\section*{Penetration depth of X-rays at grazing incidence on an absorbing solid}

\paragraph{Premises.}
Vacuum fills the half-space $z<0$ and a solid fills $z>0$, so that $z$ is the depth below a flat, sharp surface. The solid is homogeneous, isotropic and non-magnetic, and its response is linear and local. At the frequency considered it has the refractive index
\begin{equation}
n=1-\delta+i\beta,\qquad 0<\delta<1,\quad \beta>0 .
\label{eq:n}
\end{equation}
A monochromatic plane wave of vacuum wavelength $\lambda$, wavenumber $k=2\pi/\lambda$ and angular frequency $\omega=ck$ arrives from the vacuum. There is no other source, and the field stays bounded as $z\to\infty$. The plane of incidence is the $xz$ plane, and the glancing angle $\theta$ is measured in radians from the surface. Physical fields are the real parts of complex amplitudes multiplied by $\exp(-i\omega t)$, in SI units. The electric field lies along $y$ (s polarisation) unless stated otherwise.

Intensity means the squared modulus of the electric amplitude. The penetration depth $\Lambda$ is the distance along the normal over which the intensity falls to $1/e$ of its value just inside the surface.

\paragraph{The sign of $\beta$ belongs to the time factor.}
A wave that travels a distance $s$ through the bulk, with constant amplitude on each wavefront, varies as $\exp(inks)$. Its intensity varies as
\begin{equation}
|\exp(inks)|^2=\exp(-\mu s),\qquad \mu=2k\beta=\frac{4\pi\beta}{\lambda}.
\label{eq:mu}
\end{equation}
Positive $\beta$ therefore means decay, and $\mu$ is the linear attenuation coefficient of the intensity. With the time factor $\exp(+i\omega t)$ each amplitude is replaced by its complex conjugate, and the same solid has the index $1-\delta-i\beta$. Conjugation leaves the intensity unchanged, so $\Lambda$ does not depend on this choice.

\paragraph{Why one scalar equation suffices.}
Maxwell's curl equations read $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$ and $\nabla\times\mathbf H=-i\omega\varepsilon_0n^2\mathbf E$, with $n=1$ in the vacuum. For a field $\mathbf E=E(x,z)\,\hat{\mathbf y}$ the first gives
\begin{equation}
H_x=-\frac{1}{i\omega\mu_0}\frac{\partial E}{\partial z},\qquad
H_z=\frac{1}{i\omega\mu_0}\frac{\partial E}{\partial x}.
\label{eq:H}
\end{equation}
Inserting these in the $y$ component of the second, and using $\omega^2\varepsilon_0\mu_0=k^2$, gives in each half-space
\begin{equation}
\frac{\partial^2E}{\partial x^2}+\frac{\partial^2E}{\partial z^2}+k^2n^2E=0 .
\label{eq:helm}
\end{equation}
The tangential components of $\mathbf E$ and $\mathbf H$ are continuous at the surface. By Eq.~\eqref{eq:H} this means that $E$ and $\partial E/\partial z$ are continuous at $z=0$.

\paragraph{Refraction without a complex angle.}
The incident wave is $E_0\exp[ik(x\cos\theta+z\sin\theta)]$. The two continuity conditions must hold at every $x$, and exponentials with different wavenumbers are linearly independent. The reflected and transmitted waves therefore carry the same factor $\exp(ikx\cos\theta)$ as the incident wave. The tangential wavenumber is thus real in the solid as well, and the whole effect of the complex index falls on the dependence on $z$. Putting $E=f(z)\exp(ikx\cos\theta)$ in Eq.~\eqref{eq:helm} gives $f''+k^2q^2f=0$ with
\begin{equation}
q^2=n^2-\cos^2\theta=\tilde u+i\tilde v .
\label{eq:q}
\end{equation}
Squaring Eq.~\eqref{eq:n} and using $1-\cos^2\theta=\sin^2\theta$ identifies the real and imaginary parts:
\begin{equation}
\tilde u=\sin^2\theta-2\delta+\delta^2-\beta^2,\qquad
\tilde v=2\beta(1-\delta).
\label{eq:uvfull}
\end{equation}
No quantity has been taken to be small so far.

\paragraph{Which square root is meant.}
Write $q=A+iB$ with $A$ and $B$ real. The imaginary part of Eq.~\eqref{eq:q} is $2AB=\tilde v$, which is positive by the premises. Hence neither $A$ nor $B$ vanishes, and the two have the same sign. Of the two roots, let $q$ be the one with $B>0$. The solution $\exp(-ikqz)$ then has the modulus $\exp(kBz)$ and is excluded because the field is bounded. What remains is
\begin{equation}
E=TE_0\exp[ik(x\cos\theta+Az)]\exp(-kBz),\qquad z>0,
\label{eq:field}
\end{equation}
with a constant $T$. The choice $B>0$ brings $A>0$ with it, so the wave that decays with depth is also the one whose phase advances into the solid. Its planes of constant amplitude are parallel to the surface, whereas its planes of constant phase are $x\cos\theta+Az=\mathrm{const}$. The decay is consequently described by a depth along the normal.

\paragraph{What the boundary conditions add.}
Let the reflected wave be $rE_0\exp[ik(x\cos\theta-z\sin\theta)]$. Continuity of $E$ gives $1+r=T$, and continuity of its normal derivative gives $(1-r)\sin\theta=qT$. Solving this pair yields the Fresnel coefficients
\begin{equation}
r=\frac{\sin\theta-q}{\sin\theta+q},\qquad T=\frac{2\sin\theta}{\sin\theta+q}.
\label{eq:fresnel}
\end{equation}
They fix the strength of the field at the surface. The factor $T$ cancels from the ratio of the intensities at two depths, so it does not enter $\Lambda$.

\paragraph{Where the $4\pi$ comes from.}
The squared modulus of Eq.~\eqref{eq:field} is
\begin{equation}
|E|^2=|T|^2|E_0|^2\exp(-z/\Lambda),\qquad
\Lambda=\frac{1}{2kB}=\frac{\lambda}{4\pi B}.
\label{eq:depth}
\end{equation}
A factor $2\pi$ comes from the wavenumber, and squaring the amplitude doubles it. The amplitude itself falls to $1/e$ at the depth $2\Lambda$.

\paragraph{Energy flux and absorbed power share this depth.}
Equations~\eqref{eq:H} and \eqref{eq:field} give $H_x=-\varepsilon_0cqE$ and $H_z=\varepsilon_0cE\cos\theta$. The time-averaged Poynting vector $\mathbf S=\frac12\mathrm{Re}(\mathbf E\times\mathbf H^*)$ then has the components
\begin{equation}
S_x=\tfrac12\varepsilon_0c\,|E|^2\cos\theta,\qquad
S_z=\tfrac12\varepsilon_0c\,A\,|E|^2 .
\label{eq:S}
\end{equation}
Since $S_x$ does not depend on $x$, the power absorbed per unit volume is
\begin{equation}
-\frac{dS_z}{dz}=\tfrac12\varepsilon_0\omega\,(2AB)\,|E|^2
=\tfrac12\varepsilon_0\omega\,\mathrm{Im}(n^2)\,|E|^2 .
\label{eq:abs}
\end{equation}
The last expression equals the mean work $\frac12\mathrm{Re}(JE^*)$ done on the polarisation current $J=-i\omega\varepsilon_0(n^2-1)E$. The relation $2AB=\tilde v$ is therefore the local energy balance. The flux and the absorbed power are both proportional to $|E|^2$, so a depth defined by either of them equals $\Lambda$.

\paragraph{Taking the root in real terms.}
Consider $(A+iB)^2=u+iv$ for any real $u$ and any $v>0$. Its real part, imaginary part and modulus give
\begin{equation}
A^2-B^2=u,\qquad 2AB=v,\qquad A^2+B^2=\rho\equiv\sqrt{u^2+v^2}.
\label{eq:three}
\end{equation}
Adding and subtracting the first and third relations gives
\begin{equation}
A^2=\frac{\rho+u}{2},\qquad B^2=\frac{\rho-u}{2} .
\label{eq:AB}
\end{equation}
Both right-hand sides are positive because $\rho>|u|$. Their product is $(\rho^2-u^2)/4=(v/2)^2$, so the positive roots also satisfy the second relation. One formula thus covers both signs of $u$, and no division into cases is needed. With $u=\tilde u$ and $v=\tilde v$ it gives $\Lambda$ at any glancing angle.

\paragraph{The small-angle step.}
Now add the premises $\theta\ll1$, $\delta\ll1$ and $\beta\ll1$. Count $\theta^2$, $\delta$ and $\beta$ as quantities of first order, without assuming anything about their ratios, and drop the terms of second order from Eq.~\eqref{eq:uvfull}. This leaves
\begin{equation}
u=\theta^2-2\delta,\qquad v=2\beta .
\label{eq:uv}
\end{equation}
From here on $A$ and $B$ denote the values that belong to this pair. Equations~\eqref{eq:depth} and \eqref{eq:AB} give the result
\begin{equation}
\boxed{\;\Lambda=\frac{\lambda}{4\pi B},\qquad
2B^2=\sqrt{(\theta^2-2\delta)^2+4\beta^2}-(\theta^2-2\delta)\;}
\label{eq:result}
\end{equation}
The relation $2AB=v$ has become $AB=\beta$. Eliminating $B$ and using Eq.~\eqref{eq:mu} gives an equivalent form,
\begin{equation}
\Lambda=\frac{A}{\mu},\qquad
A^2=\frac{\sqrt{(\theta^2-2\delta)^2+4\beta^2}+(\theta^2-2\delta)}{2}.
\label{eq:second}
\end{equation}
By Eq.~\eqref{eq:S} the energy flows along lines of slope $A/\cos\theta$, which is $A$ to leading order. The penetration depth is thus the depth reached after a path of one attenuation length $1/\mu$ along such a line.

\paragraph{Why the dropped terms need a second look.}
The two terms kept in $u$ cancel at $\theta^2=2\delta$, so the dropped terms cannot be judged by comparison with $u$. Their effect on $B$ has to be bounded directly. Differentiating $\ln B=\frac12\ln[(\rho-u)/2]$, and using $\rho^2-u^2=v^2$ in the second derivative below, gives
\begin{equation}
\frac{\partial\ln B}{\partial u}=-\frac{1}{2\rho},\qquad
\frac{\partial\ln B}{\partial v}=\frac{\rho+u}{2\rho v}.
\label{eq:deriv}
\end{equation}
The derivative with respect to $v$ lies between 0 and $1/v$, because $|u|<\rho$. Taylor's theorem applied to $\sin^2\theta=(1-\cos2\theta)/2$ gives $0\le\theta^2-\sin^2\theta\le\theta^4/3$, and hence
\begin{equation}
|\tilde u-u|\le D\equiv\frac{\theta^4}{3}+\delta^2+\beta^2,\qquad
|\tilde v-v|=2\beta\delta .
\end{equation}
On the straight segment from $(u,v)$ to $(\tilde u,\tilde v)$ the second coordinate is at least $2\beta(1-\delta)$, and the modulus of the first is at least $|u|-D$. The modulus $\rho$ is therefore at least $\rho_m=\max[2\beta(1-\delta),\,|u|-D]$. Let $\tilde\Lambda$ be the depth computed from Eq.~\eqref{eq:uvfull}. Integrating Eq.~\eqref{eq:deriv} along the segment yields
\begin{equation}
\left|\ln\frac{\tilde\Lambda}{\Lambda}\right|\le\frac{D}{2\rho_m}+\frac{\delta}{1-\delta}.
\label{eq:bound}
\end{equation}
The relative error of Eq.~\eqref{eq:result} is thus small whenever $D$ is small compared with the larger of $\beta$ and $|u|$. At the point of cancellation, where $\theta^4=4\delta^2$, the additional condition $\delta^2\ll\beta$ is sufficient.

\paragraph{What the critical angle means when there is absorption.}
Define the critical angle as the angle at which $u$ changes sign, and introduce a scaled angle, an absorption ratio and a length:
\begin{equation}
\theta_c=\sqrt{2\delta},\qquad \xi=\frac{\theta}{\theta_c},\qquad
\eta=\frac{\beta}{\delta},\qquad \Lambda_0=\frac{\lambda}{4\pi\sqrt{2\delta}}.
\label{eq:scales}
\end{equation}
Then $u=2\delta(\xi^2-1)$ and $v=2\delta\eta$. Taking the factor $2\delta$ out of Eq.~\eqref{eq:result} gives
\begin{equation}
\frac{\Lambda}{\Lambda_0}=\left[\frac{2}{\sqrt{(1-\xi^2)^2+\eta^2}+1-\xi^2}\right]^{1/2}.
\label{eq:scaled}
\end{equation}
The shape of the curve of depth against angle is fixed by the single parameter $\eta$. For $\eta>0$ the curve is smooth at $\xi=1$, where $A=B$. The signs in Eq.~\eqref{eq:deriv} show that $\Lambda$ increases with $\theta$ at fixed $\beta$, and decreases with $\beta$ at fixed $\theta$. The greatest lower bound of $\Lambda$ over the angles is therefore its limit as $\theta\to0$.

\paragraph{Below the critical angle: what weak absorption requires.}
For $\xi<1$ the inner square root in Eq.~\eqref{eq:scaled} can be expanded if $\eta\ll1-\xi^2$. The denominator becomes $2(1-\xi^2)+\eta^2/[2(1-\xi^2)]+\dots$, and raising it to the power $-1/2$ gives
\begin{equation}
\Lambda=\frac{\Lambda_0}{\sqrt{1-\xi^2}}
\left[1-\frac{\eta^2}{8(1-\xi^2)^2}+\dots\right].
\label{eq:below}
\end{equation}
There is no term linear in $\eta$: in this range absorption changes the depth at second order. The condition involves the angle as well as the solid, and for any given $\eta$ it excludes a neighbourhood of $\theta_c$.

\paragraph{The limit of vanishing angle.}
Setting $\xi=0$ in Eq.~\eqref{eq:scaled} gives, for any $\eta$,
\begin{equation}
\lim_{\theta\to0}\Lambda=\Lambda_0\left[\frac{2}{1+\sqrt{1+\eta^2}}\right]^{1/2}
=\Lambda_0\left(1-\frac{\eta^2}{8}+\dots\right).
\label{eq:zero}
\end{equation}
For weak absorption, $\beta\ll\delta$, the series applies and the depth tends to $\Lambda_0=\lambda/(4\pi\sqrt{2\delta})$. The depth stays finite although the incident wave becomes parallel to the surface, because $q^2$ tends to $-2\delta+2i\beta$ and not to zero. What vanishes is the intensity at the surface. With $\sin\theta$ replaced by $\theta$, Eq.~\eqref{eq:fresnel} gives
\begin{equation}
|T|^2=\frac{4\theta^2}{(\theta+A)^2+B^2},
\label{eq:T}
\end{equation}
which goes to zero as $2\theta^2/\sqrt{\delta^2+\beta^2}$.

\paragraph{At and above the critical angle.}
At $\theta=\theta_c$, Eq.~\eqref{eq:result} gives $B^2=\beta$, so that
\begin{equation}
\Lambda(\theta_c)=\frac{\lambda}{4\pi\sqrt\beta}=\Lambda_0\sqrt{\frac2\eta}.
\label{eq:crit}
\end{equation}
The divergence of the leading term of Eq.~\eqref{eq:below} at $\xi=1$ is thus replaced by a finite value set by absorption. For $\xi>1$ and $\eta\ll\xi^2-1$, expanding the root in Eq.~\eqref{eq:second} gives $A^2=u+\beta^2/u+\dots$, and to leading order
\begin{equation}
\Lambda\simeq\frac{\sqrt{\theta^2-2\delta}}{\mu}.
\label{eq:above}
\end{equation}
For $\theta_c\ll\theta\ll1$ this becomes $\theta/\mu$, the depth that an unrefracted straight ray reaches after one attenuation length.

\paragraph{Decay with depth does not measure the loss.}
Let $R=|r|^2$ be the reflectivity. The squared moduli of the denominator and numerator of $r$ differ by $(\sin\theta+A)^2-(\sin\theta-A)^2$. At small angles, Eqs.~\eqref{eq:T} and \eqref{eq:second} therefore give
\begin{equation}
1-R=\frac{4\theta A}{(\theta+A)^2+B^2}=\frac{\mu\Lambda|T|^2}{\theta}.
\label{eq:R}
\end{equation}
This is the absorbed power of Eq.~\eqref{eq:abs}, integrated over depth and divided by the incident normal flux $\frac12\varepsilon_0c\,\theta|E_0|^2$. Now let $\beta\to0$ at fixed $\xi<1$. Then $B^2\to2\delta-\theta^2$ and $A=\beta/B\to0$, so the denominator in Eqs.~\eqref{eq:T} and \eqref{eq:R} tends to $2\delta$. To leading order in $\eta$,
\begin{equation}
|T|^2\simeq4\xi^2,\qquad 1-R\simeq\frac{2\eta\xi}{\sqrt{1-\xi^2}}.
\label{eq:weak}
\end{equation}
The absorbed fraction vanishes with $\beta$, while the depth tends to the finite value $\Lambda_0/\sqrt{1-\xi^2}$. Below the critical angle a weakly absorbing solid confines the field by reflecting it, and absorption removes the fraction $1-R$ from the beam within the layer so defined.

\paragraph{Why the wavelength can drop out of $\Lambda_0$.}
Add the premise that the real part of $n^2$ is that of free electrons of number density $N_e$, mass $m$ and charge $-e_0$, with absorption described separately by $\mu$. The equation of motion $-m\omega^2Y=-e_0E$ gives the displacement $Y$ of an electron, and the polarisation is $-N_ee_0Y=-N_ee_0^2E/(m\omega^2)$. Hence $\mathrm{Re}\,n^2=1-\omega_p^2/\omega^2$, with $\omega_p^2=N_ee_0^2/(\varepsilon_0m)$. To first order $\mathrm{Re}\,n^2=1-2\delta$, so
\begin{equation}
\delta=\frac{\omega_p^2}{2\omega^2}=\frac{r_eN_e\lambda^2}{2\pi},\qquad
r_e=\frac{e_0^2}{4\pi\varepsilon_0mc^2}.
\label{eq:delta}
\end{equation}
The critical angle is then proportional to $\lambda$, which cancels in Eq.~\eqref{eq:scales}:
\begin{equation}
\Lambda_0=\frac{c}{2\omega_p}=\frac{1}{4\sqrt{\pi r_eN_e}}.
\label{eq:L0}
\end{equation}
Under this premise $\Lambda_0$, the limiting depth for weak absorption ($\beta\ll\delta$), is fixed by the electron density.

\paragraph{From the depth to a trace-element signal.}
Suppose that impurity atoms lie at $z=0$ with areal density $N_s$ and within the solid with number density $C(z)$. Take them to be dilute enough to leave $n$ unchanged, and take their fluorescence to leave the solid unattenuated. Let each atom emit at the rate $\sigma\Phi|E/E_0|^2$, where $\Phi$ is the photon flux density of the incident beam and $\sigma$ the cross-section for producing the observed line. Since $E$ is continuous, atoms at the surface see the intensity $|T|^2|E_0|^2$. The emission rate per unit surface area is
\begin{equation}
F=\sigma\Phi|T|^2\left[N_s+\int_0^\infty C(z)\exp(-z/\Lambda)\,dz\right].
\label{eq:F}
\end{equation}
For uniform $C$ the integral equals $C\Lambda$. A surface coverage $N_s$ thus gives the same signal as a uniform concentration $N_s/\Lambda$ of the same element. The fraction of the bulk signal that comes from depths less than $d$ is $1-\exp(-d/\Lambda)$, so nine tenths of it come from within $d=\Lambda\ln10$.

\paragraph{Numerical illustration: a model of silicon at half the critical angle.}
Take photons of energy $E_\gamma=17.4$ keV and $\xi=1/2$. The substrate is a model of silicon with $14$ free electrons per atom, an assumed atomic density of $5.0 \times 10^{22}\ \mathrm{cm^{-3}}$ and an assumed attenuation coefficient $\mu=15\ \mathrm{cm^{-1}}$. The numbers that follow are those of this model.

The wavelength is $\lambda=hc/E_\gamma=0.0713$ nm, and the electron density is $N_e=7.0 \times 10^{23}\ \mathrm{cm^{-3}}$. Equations~\eqref{eq:delta} and \eqref{eq:mu} give
\begin{equation}
\delta=1.59 \times 10^{-6},\qquad \beta=8.51 \times 10^{-9},\qquad \eta=0.00534.
\end{equation}
The critical angle is $\theta_c=0.00179$ rad, or $0.102$ degrees, and the glancing angle is $\theta=8.93 \times 10^{-4}$ rad. At this angle $u=-3\delta/2=-2.39 \times 10^{-6}$. Equation~\eqref{eq:result} gives $B=0.00155$ and
\begin{equation}
\Lambda=3.67\ \mathrm{nm}.
\end{equation}
By Eq.~\eqref{eq:bound}, the small-angle step changes $\ln\Lambda$ by no more than $2.2 \times 10^{-6}$.

The ratio $\eta$ is less than a hundredth of $1-\xi^2=3/4$, so Eq.~\eqref{eq:below} applies. Its leading term is $2\Lambda_0/\sqrt3$, with $\Lambda_0=3.18$ nm, and absorption lowers the depth below this term by the fraction $6.3 \times 10^{-6}$. An unrefracted ray at the same angle would reach $\theta/\mu=595$ nm, which is $162$ times the penetration depth.

The plot below shows $\Lambda$ from Eq.~\eqref{eq:result} against $\xi$ at fixed $\lambda$ and $\delta$, for the model's $\mu=15\ \mathrm{cm^{-1}}$ and for attenuation coefficients ten and a hundred times as large. Well below the critical angle the three curves nearly coincide and approach values close to $\Lambda_0=3.18$ nm, whereas well above it the depth is inversely proportional to the attenuation coefficient. Stronger absorption rounds off the steep rise near $\xi=1$, where Eq.~\eqref{eq:crit} gives $61.5$ nm for the model itself and only $6.15$ nm for the strongest absorption shown.

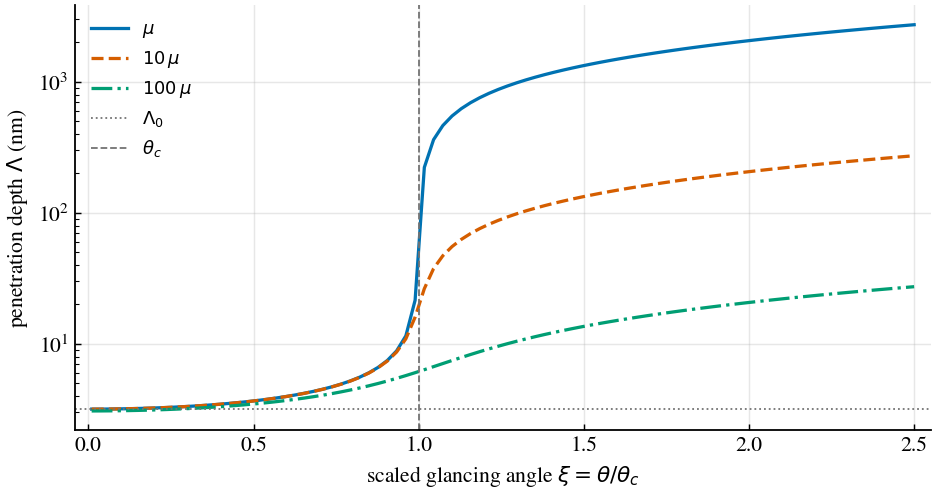

With $A=\beta/B=5.50 \times 10^{-6}$, Eq.~\eqref{eq:T} gives $|T|^2=0.997$, against the value 1 that Eq.~\eqref{eq:weak} gives for $\xi=1/2$. Equation~\eqref{eq:R} gives the absorbed fraction $1-R=0.00614$. Nine tenths of the fluorescence of a uniformly distributed impurity come from the top $8.44$ nm of the model substrate, and a surface coverage of $1.0 \times 10^{10}\ \mathrm{cm^{-2}}$ gives the same signal as a uniform concentration of $2.7 \times 10^{16}\ \mathrm{cm^{-3}}$.